\noindent\textbf{Lecturer:} A permanent-magnet trap holds $N=1000$ atoms of $^7$Li in one internal state. Model them as ideal bosons in the grand canonical ensemble, in a nearly isotropic harmonic potential with unknown angular frequencies $\omega_\alpha$, $\alpha=1,2,3$. The data, made for this exercise, are mean numbers of atoms outside the ground state: $n_1=51.6$ at $T_1=20$~nK and $n_2=584$ at $T_2=50$~nK. Each count has an independent relative standard error $\sigma=1$\%; take $N$ and the temperatures as error-free for now. Find the geometric mean frequency $\omega$, the ratio $r=\omega_a/\omega$ of the arithmetic to the geometric mean, and the finite-$N$ shift of the condensation temperature.

\medskip\noindent\textbf{Student:} At finite $N$ the occupation numbers are smooth functions of temperature. What is there to shift?

\medskip\noindent\textbf{Lecturer:} We need a convention. Measure energies from the ground level, so that the fugacity $z$ lies between 0 and 1 and the ground state holds $N_0=z/(1-z)$ atoms. Expand each Bose factor as a geometric series and sum over the excited oscillator states:
\begin{equation}
N_{\rm ex}=\sum_{j=1}^{\infty}z^j\left[\prod_{\alpha=1}^{3}\frac{1}{1-e^{-j\hbar\omega_\alpha/k_BT}}-1\right].
\label{eq:sum}
\end{equation}
This grows with $z$, so its value at $z=1$ is the capacity of the excited states. Define $T_c$ as the temperature at which that capacity equals $N$.

\medskip\noindent\textbf{Student:} But the data were not taken at $z=1$.

\medskip\noindent\textbf{Lecturer:} They have $1-z=1/(N_0+1)$, with $N_0=N-n_i$ equal to 948 and 416. Set $z=1$ first; we shall restore it afterwards. Put $t=k_BT/\hbar\omega$ and suppose $k_BT\gg\hbar\omega_\alpha$. For $j\ll t$, use $(1-e^{-x})^{-1}=1/x+1/2+O(x)$ in each factor. The bracket becomes $(t/j)^3+\frac32 r(t/j)^2+O(t/j)$, and summing over $j$ gives, with Riemann's zeta function,
\begin{equation}
N_{\rm ex}=\zeta(3)\,t^3+\tfrac32\,\zeta(2)\,r\,t^2+O(t\ln t).
\label{eq:two}
\end{equation}

\medskip\noindent\textbf{Student:} Your remainder contains $\sum_j 1/j$, which diverges.

\medskip\noindent\textbf{Lecturer:} The expansion applies up to $j$ of order $t$, and that part of the harmonic sum gives $t\ln t$. Beyond it the true bracket decays exponentially and sums to $O(t)$, as do the tails of the two power sums.

The first term of (\ref{eq:two}) alone reaches $N$ at $t_0=[N/\zeta(3)]^{1/3}$, that is, at $T_0=\hbar\omega t_0/k_B$. Write $T_c=T_0(1+\Delta)$. To first order in $1/t_0$, the condition $N_{\rm ex}=N$ reads $3\zeta(3)t_0^3\Delta+\frac32\zeta(2)rt_0^2=0$, so
\begin{equation}
\Delta=-\frac{\zeta(2)}{2\,\zeta(3)^{2/3}}\,r\,N^{-1/3}=-0.73\,\frac{\omega_a}{\omega}\,N^{-1/3}.
\label{eq:shift}
\end{equation}
The second term adds capacity, so the gas must be colder before its excited states fill up.

\medskip\noindent\textbf{Student:} I still have three unknown frequencies and two counts.

\medskip\noindent\textbf{Lecturer:} The two terms contain just the two combinations we want. Write them as $aT^3+bT^2$. Then $u_i=n_i/T_i^2=aT_i+b$ is a straight line, with
\begin{equation}
a=\frac{u_2-u_1}{T_2-T_1},\qquad b=\frac{T_2u_1-T_1u_2}{T_2-T_1}.
\label{eq:line}
\end{equation}
Comparison with (\ref{eq:two}) yields
\begin{equation}
\omega=\frac{k_B}{\hbar}\left[\frac{\zeta(3)}{a}\right]^{1/3},\qquad
r=\frac{2b}{3\zeta(2)}\left[\frac{\zeta(3)}{a}\right]^{2/3}.
\label{eq:inverse}
\end{equation}
The data give $\omega/2\pi=146.1$~Hz and $r=1.18$.

\medskip\noindent\textbf{Student:} That intercept is a difference of two noisy numbers. How much of $r$ survives the noise?

\medskip\noindent\textbf{Lecturer:} Let $e_i=\delta u_i/u_i$ be the relative errors, and differentiate (\ref{eq:line}):
\begin{equation}
\frac{\delta a}{a}=-p\,e_1+(1+p)\,e_2,\qquad
\frac{\delta b}{b}=(1+q)\,e_1-q\,e_2,
\label{eq:ab}
\end{equation}
where $p=u_1/(u_2-u_1)$ and $q=T_1u_2/(T_2u_1-T_1u_2)$. Since $\omega\propto a^{-1/3}$ and $r\propto b\,a^{-2/3}$,
\begin{equation}
\frac{\delta\omega}{\omega}=\frac{p}{3}\,e_1-\frac{1+p}{3}\,e_2,
\label{eq:errw}
\end{equation}
\begin{equation}
\frac{\delta r}{r}=\left(1+q+\frac{2p}{3}\right)e_1-\left(q+\frac{2(1+p)}{3}\right)e_2.
\label{eq:errr}
\end{equation}
The two coefficients in parentheses are 4.45 and 4.12. Independent errors add in quadrature, so the standard errors are 1.2~Hz for $\omega/2\pi$ and 0.07 for $r$. An error of 1\% in each count has become 6.1\% in $r$, and hence in $\Delta$.

\medskip\noindent\textbf{Student:} A miscalibrated thermometer would spoil both points together, and quadrature would miss that.

\medskip\noindent\textbf{Lecturer:} Multiply both temperatures by $\kappa$. Then $a$ changes by $\kappa^{-3}$ and $b$ by $\kappa^{-2}$, so $\omega$ changes by $\kappa$ while $r$ and $\Delta$ stay the same. If instead all atom numbers, including $N$, are multiplied by $\kappa$, then $r$ changes by $\kappa^{1/3}$, which cancels against $N^{-1/3}$ in (\ref{eq:shift}). The relative shift inferred from this two-term inversion is independent of both calibration factors.

\medskip\noindent\textbf{Student:} Then I object to the result. An isotropic trap has $r=1$, and ours lies more than two standard errors above that. You called the trap nearly isotropic.

\medskip\noindent\textbf{Lecturer:} Those error bars cover the counts. They leave out the terms we dropped, which (\ref{eq:errr}) amplifies by the same coefficients, and the fit puts our points at $t_1=2.85$ and $t_2=7.13$. So compute what was dropped. As a further premise, evaluate it for an isotropic trap, whose level $m\hbar\omega$ has degeneracy $(m+1)(m+2)/2$:
\begin{equation}
D_i=\sum_{m=1}^{\infty}\frac{(m+1)(m+2)/2}{z_i^{-1}e^{m/t_i}-1}-\zeta(3)\,t_i^3-\tfrac32\,\zeta(2)\,t_i^2 .
\label{eq:rest}
\end{equation}
Taking $z_i=(N-n_i)/(N-n_i+1)$ restores the fugacity as well. We find $D_1=2.60$ and $D_2=10.6$ atoms, or 5.0\% and 1.8\% of the counts. Both exceed the counting error.

Now repeat the inversion with $u_i=(n_i-D_i)/T_i^2$. With the $D_i$ held fixed, the error formulas keep their form: recompute $p$ and $q$, and give $e_i$ the standard deviation $\sigma n_i/(n_i-D_i)$. The result is
\begin{equation}
\frac{\omega}{2\pi}=(145.1\pm 1.2)\ \mathrm{Hz},\qquad r=1.01\pm 0.07.
\label{eq:result}
\end{equation}
The ratio now agrees with 1 within its standard error, consistent with the premise.

How can corrections of a few percent move $r$ so far? The plot shows the line $u=aT+b$ through the points at 20 and 50~nK, before and after subtracting the $D_i$. The colder point drops more, so the slope rises by 2.2\% and the intercept at $T=0$, to which $r$ is proportional, falls by 14\%, almost to the value for an isotropic trap with the corrected $\omega$.

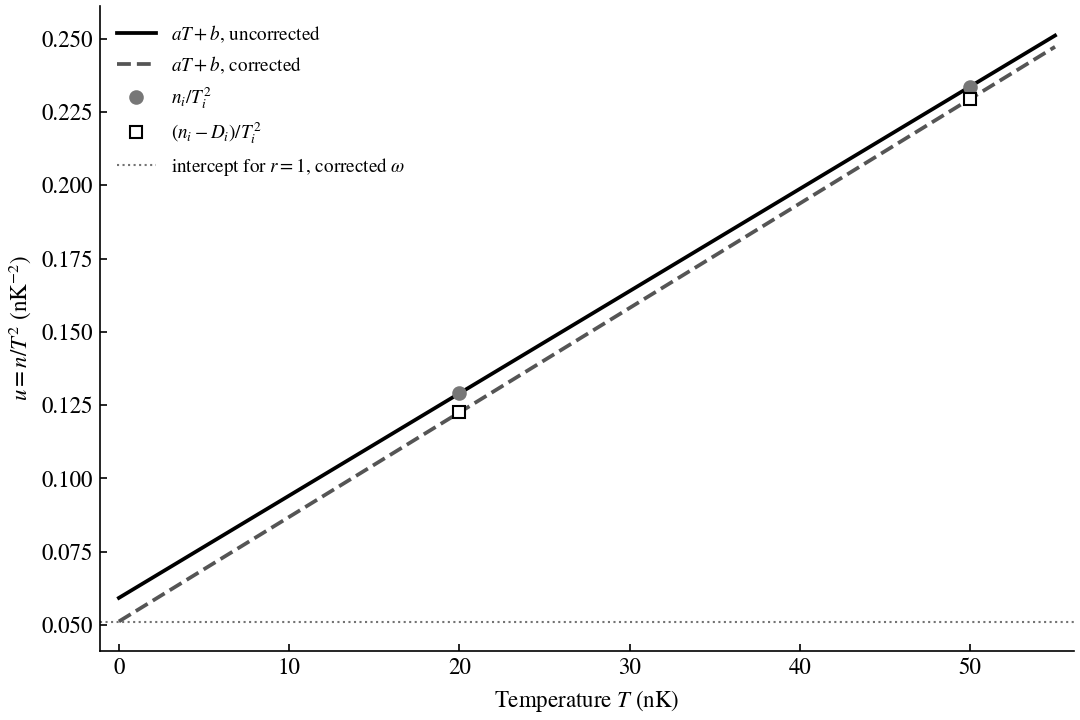

\medskip\noindent\textbf{Student:} That is circular: you computed the $D_i$ from the uncorrected frequency.

\medskip\noindent\textbf{Lecturer:} It is the first step of an iteration. Recomputing them with the corrected frequency changes $r$ by less than a tenth of its standard error.

\medskip\noindent\textbf{Student:} Can I conclude that the three frequencies are equal?

\medskip\noindent\textbf{Lecturer:} No. For frequencies in the ratio $1:1:\lambda$,
\begin{equation}
r=\frac{2+\lambda}{3\lambda^{1/3}}=1+\frac{(\lambda-1)^2}{9}+O\!\left((\lambda-1)^3\right).
\label{eq:aniso}
\end{equation}
An assumed $\lambda=1.2$ gives $r=1.004$, which differs from 1 by less than a tenth of our standard error. These counts cannot resolve such an anisotropy, and by (\ref{eq:shift}) it enters the relative shift at second order too.

\medskip\noindent\textbf{Student:} With $r$ so uncertain, I expect $T_c$ to be known less well than $T_0$.

\medskip\noindent\textbf{Lecturer:} The errors are correlated. In terms of the fitted line, $T_0=(N/a)^{1/3}$ and $T_0\Delta=-b/(3a)$, so
\begin{equation}
\delta T_c=-\frac{T_0}{3}\,\frac{\delta a}{a}+T_0\Delta\left(\frac{\delta b}{b}-\frac{\delta a}{a}\right).
\label{eq:errT}
\end{equation}
Insert (\ref{eq:ab}) and collect the coefficients of $e_1$ and $e_2$ before adding in quadrature. A count error that raises $T_0$ also makes the shift more negative, and the two changes partly cancel. The corrected fit gives $T_0=(65.5\pm 0.5)$~nK and
\begin{equation}
\Delta=-(7.3\pm 0.5)\%,\qquad
T_c=(60.7\pm 0.2)\ \mathrm{nK}.
\label{eq:final}
\end{equation}
So $T_c$ has the smaller standard error.

\medskip\noindent\textbf{Student:} You needed the full sum to correct the data, yet you took $\Delta$ from a first-order formula. Does that bias the answer again?

\medskip\noindent\textbf{Lecturer:} Test it on the isotropic trap. Setting the level sum in (\ref{eq:rest}) equal to $N$ at $z=1$ and solving numerically gives $t=8.714$, against $t_0=9.405$. That is a shift of $-7.35$\%, while (\ref{eq:shift}) with $r=1$ gives $-7.28$\%. The difference is less than a fifth of the standard error of $\Delta$ that the counts allow.